**Uniform flux in a feature at zero sticking**

**1. Statement**

Let a feature be open to a gas that arrives isotropically at its opening. Let the molecules fly without collisions inside the feature, and let every wall re-emit all the molecules it receives, diffusely and at the place of impact. If no part of the wall is shut off from the opening, the steady incident flux is

Γ(x) = Γ₀ at every regular point x of the wall,

where Γ₀ is the flux that the same gas delivers to an open flat surface. The shape of the feature does not enter. For an ideal gas in equilibrium at pressure p and temperature T, with molecules of mass m,

Γ₀ = p / √(2πmkT),

where k is the Boltzmann constant.

**2. Premises and conventions**

Geometry. The feature is a bounded region V. Its boundary consists of the solid wall S and the opening O, a flat virtual surface through which V meets the outside gas. Several flat openings to the same gas count together as O. The wall is piecewise smooth and has finite area. A point is regular if the wall has a tangent plane there; edges and corners have zero area. The unit normal n points into V.

Flux. Γ(x) is the number of molecules that strike the wall at x per unit area and time. J(x) is the number that leave it per unit area and time. Intensity is the number of molecules per unit time, per unit solid angle and per unit area perpendicular to the flight direction.

The physical premises are these.

(P1) Isotropic supply. Molecules enter V through O with the same intensity I₀ in all inward directions and at all points of O.

(P2) Free flight. Inside V the molecules move on straight lines and do not collide with each other.

(P3) Diffuse re-emission. A wall element emits with equal intensity in all directions of its outward hemisphere. The emitted number per solid angle is therefore proportional to cos θ, with θ measured from n.

(P4) Zero sticking and steady state. Nothing is consumed or produced at the wall, molecules leave where they arrived, and the adsorbed population is constant. Hence J(x) = Γ(x).

(P5) Access. No part B of S with positive area is shut off. This means that some straight paths, of positive total weight in the sense of section 4, join B to the rest of S or to O.

The flux is taken to be bounded.

**3. The reference flux**

A surface element that sees intensity I₀ over its whole hemisphere receives

Γ₀ = ∫ I₀ cos θ dω = I₀ ∫₀^{2π} dφ ∫₀^{π/2} cos θ sin θ dθ = πI₀.

The factor cos θ converts area perpendicular to the flight into area of the surface. An open flat surface facing the gas of P1 is such an element, so I₀ = Γ₀/π.

For an equilibrium gas of number density N, the velocity component v toward the surface has the Maxwell distribution √(m/(2πkT)) exp(−mv²/(2kT)). The flux is the integral of Nv over the approaching molecules:

Γ₀ = N √(m/(2πkT)) ∫₀^∞ v exp(−mv²/(2kT)) dv = N √(m/(2πkT)) · kT/m = N √(kT/(2πm)).

With the ideal gas law N = p/(kT) this becomes Γ₀ = p/√(2πmkT).

**4. The balance equation**

By P3 an element dA(y) emits J(y) dA(y) molecules per unit time, and the number per solid angle is C cos θ_y. Its integral over the hemisphere is πC, by the integral of section 3. Therefore C = J(y) dA(y)/π.

An element dA(x) at distance r from y subtends the solid angle cos θ_x dA(x)/r² at y. Here θ_x and θ_y are the angles between the line xy and the normals at its ends. By P2 the molecules emitted into this solid angle reach dA(x) if the line is unobstructed. Division by dA(x) gives the contribution K(x,y) J(y) dA(y) to the flux at x, with

K(x,y) = v(x,y) cos θ_x cos θ_y / (πr²).

The visibility v(x,y) is 1 if the open segment between x and y lies in V, and 0 otherwise. The opening acts by P1 as a diffuse emitter with J = πI₀ = Γ₀. With J = Γ on the wall by P4, the sum over all sources is

Γ(x) = Γ₀ E(x) + ∫_S K(x,y) Γ(y) dA(y), (1)

E(x) = ∫_O K(x,y) dA(y).

E(x) is the direct share: the flux at x that comes straight from the opening, in units of Γ₀.

Two properties of K carry the proof.

Symmetry. Exchanging x and y exchanges the two cosines and leaves r and v unchanged. Hence K(x,y) = K(y,x).

Closure. For every regular x on S,

E(x) + ∫_S K(x,y) dA(y) = 1. (2)

To see this, follow a ray from x into V. Since V is bounded, the ray meets S or O at a first point y. Thus the visible boundary covers the whole hemisphere above x, apart from directions of zero total solid angle. The visible element dA(y) subtends dω = cos θ_y dA(y)/r² at x, so the left side of (2) equals ∫ cos θ_x dω/π over the hemisphere, which is 1 by section 3.

**5. The constant flux solves the balance**

Insert Γ(y) = Γ₀ into the right side of (1):

Γ₀ E(x) + Γ₀ ∫_S K(x,y) dA(y) = Γ₀ [E(x) + ∫_S K(x,y) dA(y)] = Γ₀,

by (2). The left side of (1) is also Γ₀. The constant is therefore a steady solution for every shape admitted in section 2.

**6. There is no other steady flux**

Let Γ be any bounded solution of (1), and put u = Γ − Γ₀. Subtracting the equation for the constant solution removes the supply term:

u(x) = ∫_S K(x,y) u(y) dA(y). (3)

Multiply (3) by u(x) and integrate over S:

∫_S u(x)² dA(x) − ∫_S∫_S K(x,y) u(x) u(y) dA(x) dA(y) = 0. (4)

All integrals are finite, because u is bounded, S has finite area and (2) bounds the integral of K. Now multiply the first integrand by 1 in the form (2):

∫_S u² dA = ∫_S E u² dA + ∫_S∫_S K(x,y) u(x)² dA(x) dA(y).

By symmetry the last integral keeps its value when u(x)² is replaced by u(y)². It therefore equals the mean of both forms, with integrand ½K(x,y)[u(x)² + u(y)²]. Equation (4) becomes

∫_S E u² dA + ½ ∫_S∫_S K(x,y) [u(x) − u(y)]² dA(x) dA(y) = 0. (5)

Both terms are non-negative, so both vanish. It follows that

(a) E(x) = 0 at almost every point where u(x) ≠ 0;
(b) K(x,y) = 0 for almost every pair with u(x) ≠ u(y).

Let B be the set of wall points with u ≠ 0. By (a), B exchanges no molecules with O. If x lies in B and y in the rest of S, then u(x) ≠ 0 = u(y), so by (b) B exchanges none with the rest of S. If B had positive area it would be shut off, against P5. Hence B has zero area. The right side of (3) then vanishes for every regular x, and u(x) = 0 there. This proves Γ(x) = Γ₀.

**7. A test for access in hidden regions**

P5 does not demand that each point see the opening. It is enough that S can be cut into finitely many patches, each joined to O by a chain in which every member faces the next. Here "faces" means K > 0 for almost all pairs of points taken from the two members.

Suppose a part B of positive area were shut off. It has positive area in some patch P₁. Let P₂ be the next patch in its chain. If P₂ contained a part of positive area outside B, that part would exchange molecules with B, since P₁ faces P₂. So P₂ belongs to B up to zero area. Repeating the step shows the same for the last patch before O. That patch faces O, so B exchanges molecules with O. This contradicts the assumption, and P5 holds.

**8. Consequences**

Intensity inside the feature. Take any point in V and any flight direction. Traced backward, the path ends on S or O. By the result, each of these emits with intensity Γ₀/π. Free flight preserves intensity along the path, so the intensity is Γ₀/π at every interior point and in every direction, apart from directions of zero total solid angle. A flat cut through V that separates off an inner cavity therefore supplies that cavity isotropically, and can serve as its opening.

Number of impacts. Write |S| and |O| for the areas of wall and opening. Molecules enter at the rate Γ₀|O| and strike the wall at the rate Γ₀|S|. In the steady state the mean number of wall impacts per entering molecule is the ratio

M = |S| / |O|. (6)

Discrete form. Divide the wall into panels of area A_i and take the emission as uniform on each panel. Let F_ij be the average over panel i of the integral of K over panel j, and E_i the average of E over panel i. The scaled fluxes g_i = Γ_i/Γ₀ obey

g_i = E_i + Σ_j F_ij g_j. (7)

Averaging (2) gives E_i + Σ_j F_ij = 1, so g_i = 1 solves (7) on every mesh. Symmetry gives A_i F_ij = A_j F_ji. The argument of section 6, with sums weighted by A_i in place of integrals, shows that this solution is unique when no group of panels is shut off.

False loss. Suppose a solver makes every F_ij too small by the same factor 1 − ε, with 0 < ε < 1, and keeps E_i correct. In matrix form, with **1** for the column of ones, its solution obeys g = E + (1 − ε)F g. The error e = **1** − g follows from E = **1** − F**1**:

e = F**1** − (1 − ε)F(**1** − e) = εF**1** + (1 − ε)F e. (8)

The row sums of (1 − ε)F are at most 1 − ε, so repeated insertion converges:

e = ε Σ_{n≥0} (1 − ε)ⁿ Fⁿ⁺¹ **1**.

Every term is non-negative, so the computed flux is nowhere too large. A wall with true sticking probability ε re-emits J = (1 − ε)Γ and leads to the same equation for g. The defect thus acts as a false sticking probability ε. Running the solver at zero sticking and comparing g with 1 exposes it.

**9. Features that are uniform along one axis**

For a long slot, consider fluxes that do not vary along its axis, and count areas per unit length. Let ρ be the distance between two lines of the surface in the cross-section, and c, c′ the cosines of the angles between their connecting line in that plane and the normals. For an offset s along the axis, r² = ρ² + s², and each cosine is reduced by the factor ρ/r. The kernel integrated over s is

K₂ = (cc′/π) ∫ ρ² ds/(ρ² + s²)² = cc′/(2ρ), (9)

with s from −∞ to ∞. K₂ is symmetric. Closure holds if the cross-section is bounded, since rays parallel to the axis fill no solid angle. Sections 5 and 6 then apply with K₂ and line elements in place of K and area elements.

Now take a slot of height h and depth L, with two parallel walls, a mouth at z = 0 and a flat end wall at z = L. Divide each parallel wall into n strips of width a = L/n, numbered i = 0 … n − 1 from the mouth. Equal strips on the two walls share one unknown by symmetry. Define D(q) = √(h² + q²a²).

Between the parallel walls c = c′ = h/ρ, so K₂ = h²/(2ρ³) with ρ² = h² + (z − z′)². This is the second derivative of ½√(h² + (z − z′)²) with respect to z − z′. Integration over both strips and division by a give

F_ij = [D(i−j+1) + D(i−j−1) − 2D(i−j)]/(2a).

From a wall point at distance b from the end wall, a line at height y on that end has c = y/ρ and c′ = b/ρ. Hence the share of the whole end wall is

∫₀^h yb dy/[2(b² + y²)^{3/2}] = ½[1 − b/√(b² + h²)]. (10)

Averaging over strip i gives

F_i,end = [a + D(n−i−1) − D(n−i)]/(2a).

The mouth is a mirror image of the end, so

E_i = [a + D(i) − D(i+1)]/(2a).

Reciprocity, with area 2a for each pair of strips and h for the end, gives F_end,i = 2aF_i,end/h. The flat end does not see itself. The mouth lies opposite it at distance L, and the formula for opposed strips, with width h and separation L, gives

E_end = [√(L² + h²) − L]/h.

**10. Illustration: WF₆ in a lateral memory slot**

A model slot in a memory stack has height h = 30 nm and depth L = 300 nm. It opens into a vertical slit and is long along the slit. Its inhibited surface is assumed to have zero sticking for WF₆. The gas is pure WF₆ at p = 10 Pa and T = 600 K, with molecular mass 297.8 amu. The slit is assumed to satisfy P1 to P5, so by section 8 the slot mouth receives isotropic gas. Formula (10), with b measured from the mouth, is positive for every finite b, and E_end is positive too. Every wall point sees the mouth, and P5 holds in the slot.

For hard spheres of assumed diameter 0.6 nm the mean free path in the equilibrium gas is kT/(√2 πd²p) = 518 µm. This exceeds the slot depth more than a thousandfold, which supports free flight in the model slot.

The reference flux is

Γ₀ = p/√(2πmkT) = 6.23 × 10¹⁸ cm⁻² s⁻¹.

By the result this is the incident flux on the parallel walls and on the end wall alike. Equation (6) gives M = (2L + h)/h = 21 impacts per molecule that enters the slot.

Equation (7) was solved with n = 40 strips per wall. The table lists panel averages in units of Γ₀. Its last column repeats the solution with an assumed false loss ε = 0.001.

| Panel | Direct | Re-emitted | Total | Total with ε |
|---|---|---|---|---|
| First strip at mouth | 0.438 | 0.562 | 1 | 0.990 |
| Last strip at end | 0.00254 | 0.997 | 1 | 0.955 |
| End wall | 0.0499 | 0.950 | 1 | 0.957 |

The direct share differs from panel to panel, and re-emission supplies the remainder up to 1. On the end wall the direct flux is 3.11 × 10¹⁷ cm⁻² s⁻¹ and the re-emitted flux is 5.92 × 10¹⁸ cm⁻² s⁻¹; their sum is Γ₀. With the false loss, the computed flux on the end wall is lower than on the first strip, although the true flux is uniform.

The incident flux on a parallel wall at zero sticking, in units of Γ₀, is plotted against the distance z from the mouth for h = 30 nm and L = 300 nm, with the direct share from (10) and the re-emitted share from (2). Both shares start at 1/2 at the mouth; deeper in the slot the direct share falls toward zero and the re-emitted share rises by the same amount, so the total stays at 1.

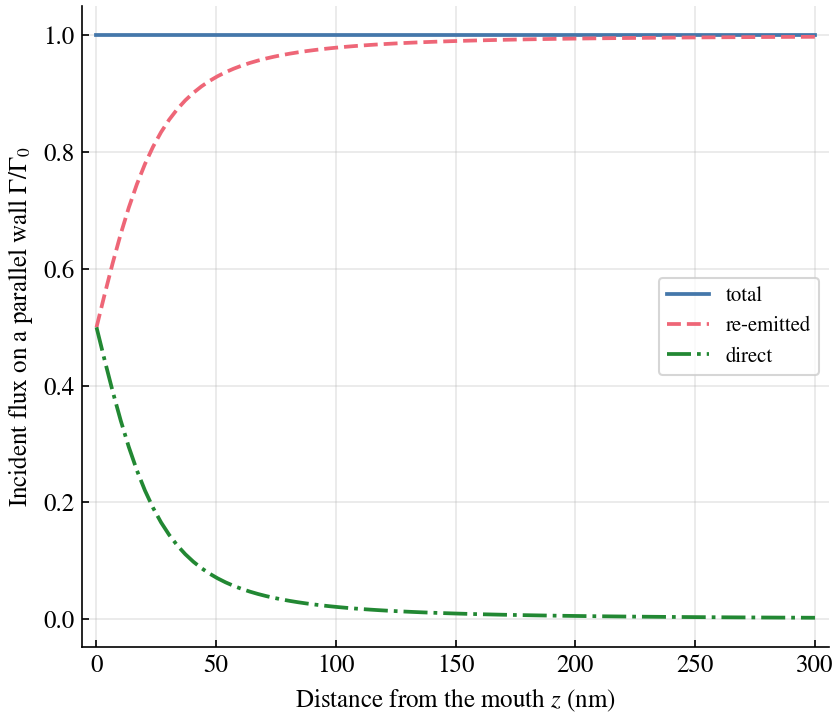

